Smoothing factors of relaxation by local Fourier analysis

The Hartree potential V, taken as the potential energy of an electron in the field of an electron number density n, obeys in SI units

−∇²V = q²n/ε₀,

where q is the elementary charge and ε₀ the vacuum permittivity. A relaxation sweep improves an approximate solution on a grid by correcting each point from its neighbours. Local Fourier analysis finds the factor by which one sweep multiplies each wave contained in the error.

We write the equation as −∇²u = f in d = 1, 2 or 3 dimensions. The grid has the same spacing h in every direction. Its points carry integer labels m = (m₁, …, m_d), and b_j is one step along direction j. Sums and products over j run from 1 to d. The operator −∇² is replaced by the (2d+1)-point difference operator

(Au)(m) = [2d u(m) − Σ_j u(m + b_j) − Σ_j u(m − b_j)]/h².   (1)

Let u* solve the grid equations Au* = f. An approximation u has the error e = u* − u and the residual r = f − Au, so that Ae = r.

Two domains are used. The unbounded grid has no boundary and carries plane waves. The box has side L = Nh, with N even and at least 4, and prescribed values of u on its faces. It has N + 1 points per edge and (N − 1)^d unknowns, and the error vanishes on its faces.

Problem 1. The symbol of weighted Jacobi relaxation

A weighted Jacobi sweep with real weight w updates all points at once from the old values:

u_new = u + w h² r/(2d).

For w = 1 each point is given the value that satisfies its own equation with its neighbours held fixed. Find the factor by which a sweep multiplies the error wave e(m) = exp(iθ·m), where −π ≤ θ_j ≤ π. This factor is called the symbol of the sweep. Then carry the result over to the box.

Solution. Subtracting the update from u* and using r = Ae gives

e_new = e − w h² Ae/(2d).

The source f has dropped out, so the factor does not depend on the charge density.

A step ±b_j multiplies the wave by exp(±iθ_j). The two neighbours along direction j therefore add up to 2 cos θ_j times the value at the centre. Define the mean cosine

c(θ) = (1/d) Σ_j cos θ_j.

By (1), A multiplies the wave by

Λ(θ) = (2d/h²)[1 − c(θ)],   (2)

and the sweep multiplies it by

S(θ) = 1 − w[1 − c(θ)].   (3)

In the box, take the sine modes

Π_j sin(θ_j m_j), with θ_j = πk_j/N and k_j = 1, …, N − 1.   (4)

They vanish on the faces. Since sin(θ(m + 1)) + sin(θ(m − 1)) = 2 cos θ sin(θm) in each direction, they are eigenvectors of A and of the sweep, with the eigenvalues (2) and (3). There are (N − 1)^d of them and they are mutually orthogonal. Any error in the box is thus a sum of sine modes, each of which is multiplied by its own S(θ) in every sweep.

Problem 2. Which waves count as high frequencies?

A coarse grid of spacing 2h keeps the points whose labels are all even. Find which waves it fails to tell apart, use this to divide the frequencies into low and high, and find the range of c(θ) over the high ones.

Solution. When m_j is even, changing θ_j by π multiplies the wave by exp(±iπm_j) = 1. Each component can be shifted or left alone, so groups of 2^d different fine-grid waves coincide on the coarse grid. This is aliasing. The coarse grid can represent one member of each group, and we assign to it the member nearest θ = 0.

A frequency is accordingly called low if |θ_j| < π/2 for every j. It is called high if |θ_j| ≥ π/2 for at least one j; by this convention the border belongs to the high set. A high wave has a wavelength of 4h or less along at least one axis, and may be constant along the others.

For a high frequency at least one cosine is zero or negative, and the remaining d − 1 cosines are at most 1. No cosine is below −1. Hence

−1 ≤ c(θ) ≤ (d − 1)/d.   (5)

The lower end is reached by the checkerboard wave θ = (π, …, π). The upper end is reached by θ = (π/2, 0, …, 0).

The smoothing factor μ of a sweep is defined as the largest modulus of its symbol over the high frequencies. After ν sweeps, every high wave has at most μ^ν times its starting amplitude. For Jacobi sweeps in the box, orthogonality of the modes (4) gives the same bound for the root-mean-square value of the whole high-frequency part of the error.

Problem 3. The best Jacobi weight

Find the weight that minimises the smoothing factor of weighted Jacobi relaxation, and the value of the minimum.

Solution. The symbol (3) is linear in c, so its modulus is largest at one end of the interval (5). At the upper end S = 1 − w/d, and at the lower end S = 1 − 2w. Therefore

μ(w) = max(|1 − w/d|, |1 − 2w|).   (6)

For w ≤ 0 or w ≥ 1 the second entry is at least 1. In particular, the unweighted sweep w = 1 has S = −1 on the checkerboard wave: it reverses the sign of this wave and leaves its size unchanged.

For 0 < w < 1 the number 1 − w/d is positive and exceeds 1 − 2w, so (6) becomes

μ(w) = max(1 − w/d, 2w − 1).

The first entry falls as w grows and the second rises. The larger of the two is least where they cross, at 1 − w/d = 2w − 1. Solving for w and substituting gives

w = 2d/(2d + 1),   μ_J = (2d − 1)/(2d + 1).   (7)

At this weight the two extreme waves have the symbols +μ_J and −μ_J. A tenfold reduction of the worst high wave takes ln 10/(−ln μ) sweeps, listed here without rounding to whole sweeps:

d = 1:  w = 2/3,  μ_J = 1/3,  2.10 sweeps per decade
d = 2:  w = 4/5,  μ_J = 3/5,  4.51 sweeps per decade
d = 3:  w = 6/7,  μ_J = 5/7,  6.84 sweeps per decade

The factor grows with d because the wave (π/2, 0, …, 0) varies along one of the d axes, which moves its mean cosine just 1/d away from 1. The weight has to match the dimension: by (6), the one-dimensional weight 2/3 used in three dimensions gives 7/9 in place of 5/7. Neither h nor N appears in (7), so refining the grid leaves the smoothing factor unchanged.

The smoothing factor μ of (6) is plotted against the Jacobi weight w for d = 1, 2 and 3. Each curve falls along 1 − w/d, set by the wave (π/2, 0, …, 0), until it meets the line 2w − 1, which is set by the checkerboard wave and is the same in every dimension. The corners are the minima (7), which move to a larger weight and a larger factor as d grows; beyond them the curves merge and reach μ = 1 at w = 1.

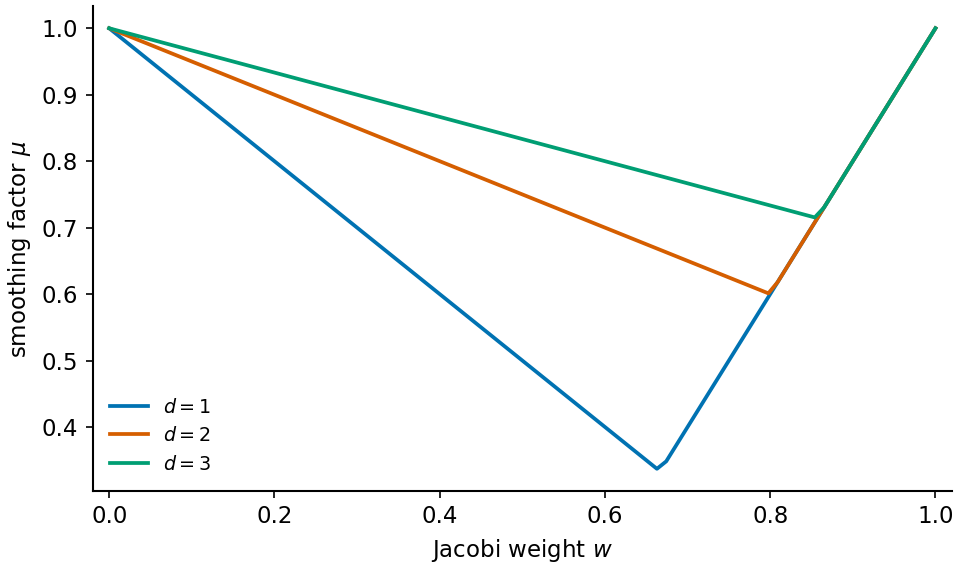

Problem 4. The Gauss–Seidel symbol and its maximum in one dimension

A lexicographic Gauss–Seidel sweep visits the points in order of increasing labels, with m₁ running fastest, then m₂, then m₃. Each point is given the value that satisfies its own equation, using the newest values of its neighbours. Find the symbol on the unbounded grid and the smoothing factor for d = 1.

Solution. When point m is reached, the neighbours m − b_j have been updated and the neighbours m + b_j have not. The error therefore obeys

2d e_new(m) = Σ_j e_new(m − b_j) + Σ_j e(m + b_j).   (8)

On the unbounded grid we take (8) as the definition of the sweep. Insert e = exp(iθ·m) and e_new = G exp(iθ·m), and write

z = Σ_j exp(iθ_j).

The forward neighbours contribute z. The backward neighbours contribute G times the complex conjugate of z. Solving for G gives

G(θ) = Σ_j exp(iθ_j) / [2d − Σ_j exp(−iθ_j)].

A number and its conjugate have the same modulus, so

|G| = |z|/|2d − z|.   (9)

For d = 1 we have |z| = 1 and |2 − z|² = 5 − 4 cos θ, which gives

|G|² = 1/(5 − 4 cos θ).   (10)

This decreases as |θ| goes from 0 to π. Its largest value over the high frequencies lies at |θ| = π/2, and

μ_GS = 1/√5 = 0.447 for d = 1.

Two further facts follow from (9) for each d. The checkerboard wave has z = −d and |G| = 1/3, so μ_GS ≥ 1/3. Every high wave has |z| ≤ d and Re z < d, hence |2d − z| > d and |G| < 1. The high set is closed and bounded and |G| is continuous on it, so the maximum is attained and 1/3 ≤ μ_GS < 1.

Problem 5. Gauss–Seidel in two and three dimensions

Maximise (9) over the high frequencies for d = 2 and d = 3. Begin by finding the region of the complex z plane in which |G| ≤ t, for a trial bound 0 < t < 1.

Solution. Squaring the inequality |z| ≤ t|2d − z| and collecting terms gives

(1 − t²)|z|² + 4d t² Re z ≤ 4d²t².

Dividing by 1 − t² and completing the square turns this into a disc centred at −a on the real axis:

|z + a| ≤ R, with a = 2d t²/(1 − t²) and R = 2d t/(1 − t²).

The next step is to find the high wave whose z lies farthest from this centre. Since z is symmetric in the angles, we may take θ₁ as the angle with |θ₁| ≥ π/2. Then cos θ₁ ≤ 0, and

|a + exp(iθ₁)|² = a² + 1 + 2a cos θ₁ ≤ a² + 1.

Each of the other d − 1 terms of z has modulus 1. By the triangle inequality,

|z + a| ≤ √(a² + 1) + d − 1.

Equality is reached when θ₁ = π/2 and all the other terms point along a + i, that is, when each of the other angles equals arctan(1/a).

At t = μ_GS no high wave lies outside the disc and at least one lies on its rim. Hence

√(a² + 1) + d − 1 = R.

Move d − 1 to the right and square. With R² − a² = 4d²t²/(1 − t²), multiplication by (1 − t²)/d leaves the quadratic

(3d + 2)t² − 4(d − 1)t + d − 2 = 0.

Its smaller root is −1/√5 for d = 1, zero for d = 2 and (4 − √5)/11 for d = 3. All three lie below the bound 1/3 of Problem 4, so the smoothing factor is the larger root:

μ_GS = [2(d − 1) + √(d² − 4d + 8)]/(3d + 2).   (11)

d = 1:  μ_GS = 1/√5,  2.86 sweeps per decade
d = 2:  μ_GS = 1/2,  3.32 sweeps per decade
d = 3:  μ_GS = (4 + √5)/11 = 0.567,  4.06 sweeps per decade

The first line reproduces Problem 4. For d = 2 we have a = 4/3, so the worst wave has θ₁ = π/2 and θ₂ = arctan(3/4). There z = (4 + 8i)/5 and 4 − z = (16 − 8i)/5, whose moduli are in the ratio 1/2, as (9) requires.

For d = 3 the worst wave has θ₁ = π/2 and θ₂ = θ₃ = 0.338 rad. The wave (π/2, 0, 0), which limits Jacobi relaxation, has the smaller value |G| = √(5/17) = 0.542; testing that wave alone would underestimate the Gauss–Seidel factor.

Comparison with (7) shows that optimally weighted Jacobi has the smaller smoothing factor in one dimension, and Gauss–Seidel has the smaller one in two and three dimensions.

Problem 6. The smoothest mode

The spectral radius ρ of a sweep is the largest modulus among its eigenvalues. Find it in the box for Jacobi with 0 < w ≤ 1 and for Gauss–Seidel. How does the number of sweeps needed for a given reduction grow when h is refined at fixed L?

Solution. Write C = cos(π/N). Over the modes (4), the mean cosine runs from −C to C. The value C belongs to the smoothest mode, which has k_j = 1 in every direction. The Jacobi eigenvalues thus run from 1 − w − wC to 1 − w + wC. For 0 < w ≤ 1 no eigenvalue has a larger modulus than the upper end. With π/N = πh/L,

ρ_J = 1 − w(1 − C) = 1 − wπ²h²/(2L²) + O(h⁴).   (12)

For Gauss–Seidel, look for an eigenvector of (8) with e_new = λe and λ ≠ 0. Put λ = γ² and

e(m) = γ^(m₁ + … + m_d) v(m).

A backward neighbour carries one power of γ fewer than the centre, but is multiplied by λ. A forward neighbour carries one power more. Both sums then contain the same power of γ, and cancelling it leaves

γ v(m) = (1/(2d)) Σ_j [v(m + b_j) + v(m − b_j)].

Thus v vanishes on the faces and is an eigenvector of the average over neighbours. By Problem 1, γ is one of the values c(θ) of the modes (4). The steps can be reversed for every c ≠ 0, so the nonzero Gauss–Seidel eigenvalues are the nonzero values of c². The largest is

ρ_GS = C² = 1 − π²h²/L² + O(h⁴).   (13)

The plane-wave symbol agrees with this to order h². When all angles equal θ, (9) reduces to (10), so |G| = 1 − θ² + O(θ⁴), and θ = πh/L gives the leading terms of (13).

Reducing the slowest eigenvector to a fraction η of its starting amplitude takes ln(1/η)/(−ln ρ) sweeps. To leading order in 1/N this is

2N² ln(1/η)/(wπ²) for Jacobi,   N² ln(1/η)/π² for Gauss–Seidel.

Halving h therefore quadruples the count to leading order. For Gauss–Seidel, and for Jacobi with 0 < w < 1, the smoothing factor is below 1 and independent of h, so the count ln(1/η)/(−ln μ) for the high frequencies stays fixed. A sweep updates (N − 1)^d points, so for either of these two sweeps, at fixed w and η, the work of reducing the slowest eigenvector grows as N^(d+2).

Problem 7. From smoothing factor to convergence factor

In the one-dimensional box, follow two Jacobi sweeps with w = 2/3 by a coarse-grid correction. Average the residual onto the even points with the weights 1/4, 1/2, 1/4. Solve the error equation there with the three-point operator of spacing 2h and zero end values. Interpolate the result linearly to the odd points and add it to u. Find the spectral radius of this cycle.

Solution. For θ = πk/N with k < N/2, pair the low mode v(m) = sin(mθ) with the high mode v′(m) = sin(m(π − θ)). On even points v′ = −v, and on odd points v′ = v. Put s = sin²(θ/2) and p = cos²(θ/2), so that s + p = 1. By (2), the eigenvalues of A for v and v′ are 4s/h² and 4p/h².

An error αv + βv′ has the residual (4/h²)(sαv + pβv′). The averaging multiplies v by p and v′ by s. On the even points it therefore yields (4sp/h²)(α − β)v.

The coarse operator multiplies v by (2 − 2 cos 2θ)/(2h)² = 4sp/h², so the coarse solution is (α − β)v. Linear interpolation of v from the even points returns v on even points and v cos θ on odd points, which is the combination pv − sv′. Subtracting (α − β)(pv − sv′) from the error leaves both amplitudes equal to sα + pβ.

By (3), the two preceding sweeps multiply α by (1 − 4s/3)² and β by (1 − 4p/3)². The cycle thus acts on (α, β) as a 2 × 2 matrix with two equal rows. One eigenvalue is zero, and the other is the trace:

s(1 − 4s/3)² + p(1 − 4p/3)² = 1 − (8/3)(s² + p²) + (16/9)(s³ + p³) = 1/9.

The last step uses s² + p² = 1 − 2sp and s³ + p³ = 1 − 3sp. The unpaired mode k = N/2 has zero averaged residual and is multiplied by (1/3)² in the two sweeps.

The spectral radius of the cycle is therefore 1/9 = μ_J² for every even N ≥ 4. In this cycle the coarse grid has removed the dependence on h found in (12), and the smoothing factor sets the rate of convergence.

Problem 8. Rates on a 65³ grid

The Hartree potential of a silicon cluster is to be computed in a cubic box with 65 points per edge, faces included, so that N = 64. Count the low and high modes. For Jacobi with the best weight and for Gauss–Seidel, find the number of sweeps that reduces the worst high wave, and the slowest eigenvector, to a fraction η = 10⁻⁶ of its starting amplitude.

Solution. There are (N − 1)³ = 250047 unknowns and as many sine modes. A mode is low when all three k_j are below N/2, which gives (N/2 − 1)³ = 29791 low modes. This equals the number of unknowns on the grid of spacing 2h. The other 220256 modes, or 88.1 percent, are high.

For d = 3, equation (7) gives w = 6/7 and μ_J = 5/7. The high modes of the box have mean cosines from −C to 2C/3, the upper end belonging to k = (N/2, 1, 1). Their symbols run from (1 − 6C)/7 to (1 + 4C)/7. Since C < 1, the largest modulus is

(1 + 4C)/7 = 0.7136,

which lies below the bound 5/7 = 0.7143 from the unbounded grid.

The counts follow from ln(1/η)/(−ln μ) and ln(1/η)/(−ln ρ), rounded up to whole sweeps. The smoothing factors are those of the unbounded grid, (7) and (11). The spectral radii are those of the box, (12) and (13).

Jacobi with w = 6/7
  high frequencies:  μ_J = 0.714,  42 sweeps
  slowest eigenvector:  ρ_J = 0.998968,  13375 sweeps

Lexicographic Gauss–Seidel
  high frequencies:  μ_GS = 0.567,  25 sweeps
  slowest eigenvector:  ρ_GS = 0.997592,  5732 sweeps

For both methods the slowest eigenvector needs more than a hundred times as many sweeps as the high frequencies.

Raising the Jacobi weight to w = 1 shortens the count for the smoothest mode to 11463 sweeps. The most oscillatory mode, with all k_j = N − 1, then has the eigenvalue −C and needs those 11463 sweeps as well. The weight 6/7 thus accepts a slower decay of the smoothest mode in return for a high-frequency count of at most 42.

Problem 9. The Hartree potential of a model silicon cluster

On the grid of Problem 8, take a model cluster with the following assumed parameters: 30 atoms, 4 valence electrons per atom, and a box of side L = 2.56 nm. The Q = 120 electrons form one spherical Gaussian at the centre, with an assumed standard deviation σ = 0.3 nm along each axis. The faces are held at V = 0. Start from zero potential and use Jacobi sweeps with w = 6/7.

(a) Find the error in the smoothest mode at the start and after 100 sweeps.
(b) Find the error in this mode when one sweep changes its amplitude by 1 meV.
(c) Compare the work of relaxation on the fine grid with that of a model in which each mode is relaxed on a grid where it is a high frequency.

Solution. (a) The spacing is h = L/N = 0.0400 nm. With coordinates measured from a corner of the box, the density is

n = Q g(x₁)g(x₂)g(x₃), where g(x) = exp[−(x − L/2)²/(2σ²)]/(σ√(2π)).

Along one axis, the sum of sin²(πl/N) over l = 1, …, N − 1 is N/2. By orthogonality, the amplitude of the mode k = (1, 1, 1) in the density is

n₁ = Q [(2/N) Σ_l g(lh) sin(πl/N)]³ = 46.7 nm⁻³,

with l running over the same range. By (2), the eigenvalue of A for this mode is

Λ₁ = (6/h²)(1 − C) = 4.52 nm⁻².

Its amplitude in the grid solution of the model is therefore

V₁ = q²n₁/(ε₀Λ₁) = 187 eV.

Because the starting potential is zero, V₁ is also the starting error in this mode. After ν = 100 sweeps the error amplitude is

V₁ρ_J^ν = 169 eV,

or 90.2 percent of its starting value. The same sweeps multiply every high mode by a factor whose modulus is at most (5/7)^ν = 2.4 × 10⁻¹⁵.

(b) A sweep changes the amplitude by 1 − ρ_J times the error amplitude present before the sweep. A change of 1 meV therefore corresponds to an error of

1 meV/(1 − ρ_J) = 0.969 eV.

To bound the error of this mode by a given tolerance, a stopping test on the change per sweep has to be tighter than that tolerance by the factor 1/(1 − ρ_J) = 969.

(c) Halving N repeatedly gives six grids, with N′ = N, N/2, …, 2 intervals per edge. A mode whose largest index is k_max is representable and high on the grid for which N′/2 ≤ k_max < N′. Each mode meets this condition on one of the six grids. The smoothest mode meets it on the last, where its angles are π/2. Since (7) does not depend on the spacing, the bound 5/7 holds for the high modes of every grid.

For the cost model, assume that each band of modes is passed to its own grid and back without error, and count point updates in the sweeps as the work. Then 42 sweeps on each grid reduce every mode to at most the fraction η = 10⁻⁶. Each grid has less than 1/8 of the unknowns of the one before it, so one sweep on all six costs, in units of a fine-grid sweep,

Σ (N′ − 1)³/(N − 1)³ = 1.134 < 1 + 1/8 + 1/8² + … = 8/7,

where the sum runs over the six values of N′. The total work in this model is that of 47.6 fine-grid sweeps.

Relaxation on the fine grid alone needs 13375 sweeps for the same reduction, which brings the error in the smoothest mode of the cluster potential from 187 eV down to 0.187 meV. That is 281 times the work of the six-grid model, in which the smoothing factor 5/7 takes the place of ρ_J = 0.998968 for every mode.